Electron granularity in staircase programming of a floating-gate cell

STATEMENT

Equal-duration programming pulses rise by D each. For a continuous tunnelling charge, the steady threshold gain is D per pulse, and a small error is multiplied each pulse by

λ = (E2/E1)² exp(B/E1 − B/E2), 0 < λ < 1,

where E1 and E2 < E1 are the oxide fields at pulse start and end.

The assumption examined is that charge flows continuously. If electrons instead tunnel singly and at random, each raising the threshold by v, the mean gain stays D to leading order in v, but the error no longer contracts to zero. It settles to a random spread σ about the staircase, and the single-pulse gain acquires a standard deviation σg:

σ² = v D J/(1 − λ²)
σg² = 2 v D J/(1 + λ)
J = ∫₀¹ [r(E2)/r(E2 + s(E1 − E2))]² ds

Here r(E) = a E² exp(−B/E) is the tunnelling rate in electrons per unit time, with a and B constant.

MODEL AND CONVENTIONS

E is positive when it drives electrons from the channel to the floating gate. The channel is grounded, the pulses are rectangular, and no charge leaves through the upper dielectric. With control-gate voltage V, threshold shift U, coupling ratio κ and tunnel-oxide thickness t,

E = κ(V − U)/t.

A constant offset in V is absorbed into the zero of U. One electron changes U by v = q/C, where q is the elementary charge and C is the capacitance between control gate and floating gate. It therefore lowers E by ε = κv/t.

WHERE THE ASSUMPTION ENTERS

Continuity enters when the random electron count is replaced by a rate equation. At constant V this gives

dE/dt′ = −ε r(E),

with t′ the time. For pulse duration τ, separation of variables gives

exp(B/E2) = exp(B/E1) + B ε a τ.

Differentiating at fixed τ gives dE2/dE1 = λ = r(E2)/r(E1). Since r increases with E and E2 < E1, λ lies between 0 and 1.

The next pulse starts at E2 + κD/t. A steady state therefore requires E1 − E2 = κD/t, which is a threshold gain of D. The difference E1 − E2 increases steadily from 0 without bound as E1 grows, so there is one such state.

FIRST CORRECTION

Let x be the deviation of the electron count from the steady path. An excess x lowers the field by εx, so the rate becomes r − εr′x to first order, where r′ = dr/dE. The mean of x then obeys d⟨x⟩/dt′ = −εr′⟨x⟩. It is multiplied by λ each pulse and tends to zero, which leaves the mean gain at D.

Each tunnelling event changes x² by 2x + 1. With ⟨x⟩ = 0, the variance S = ⟨x²⟩ obeys

dS/dt′ = r − 2εr′S.

Using dE = −εr dt′ along the steady path,

d(S/r²)/dE = −1/(εr²).

Integration from E1 to E2, with (E1 − E2)/ε = D/v, gives

S(after) = λ² S(before) + (D/v) J.

Setting both variances equal and multiplying by v² gives σ².

For the gain, write x(after) = λ x(before) + ξ, where ξ has variance (D/v)J and is uncorrelated with x(before). The variance of x(after) − x(before) is

(1 − λ)² S + (D/v)J = 2(D/v)J/(1 + λ).

Multiplication by v² gives σg².

SIZE FOR FINE STEPS IN A MODEL CELL

The step is D = 0.1 V. The model cell has these assumed parameters: v = 20 mV per electron, κ = 0.6, t = 8 nm, B = 25 V/nm and E2 = 1.1 V/nm. The pulse duration enters through E2.

Electrons per step, mean: 5.0
Contraction factor λ: 0.846
Integral J: 0.849
Spread about the staircase, σ: 77.3 mV
Standard deviation of one gain, σg: 42.9 mV
Relative gain spread, σg/D: 42.9 %

Both spreads are smaller than one step. A numerical solution of the full random-tunnelling model, without linearising the rate, gives σ = 77.4 mV and σg = 42.9 mV.

CONSEQUENCE FOR STEP SIZE

Let D tend to zero at fixed E2 and v. Then J → 1 and 1 − λ² → 2gκD/t, with g = 2/E2 + B/E2². Hence

σ² → v t/(2κg), σg² → v D.

The spread about the staircase approaches a floor, here 77.0 mV, which a finer step does not remove. The gain spread shrinks as √D, more slowly than the step itself, so σg/D grows as √(v/D). For this cell, reducing D refines the mean staircase while making each individual gain relatively less certain.

Compared with the step D itself, σ stays almost level as D is reduced, while σg falls, but more slowly than the step. The figure shows all three against D on logarithmic axes, with v = 20 mV, κ = 0.6, t = 8 nm, B = 25 V/nm and E2 = 1.1 V/nm held fixed. The step drops below σ at about 77 mV and below σg close to D = v, one electron per pulse on average.

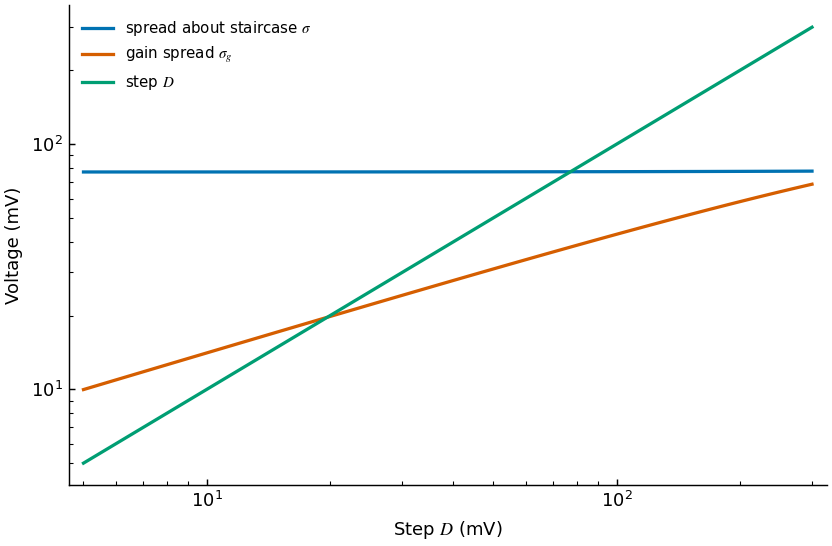

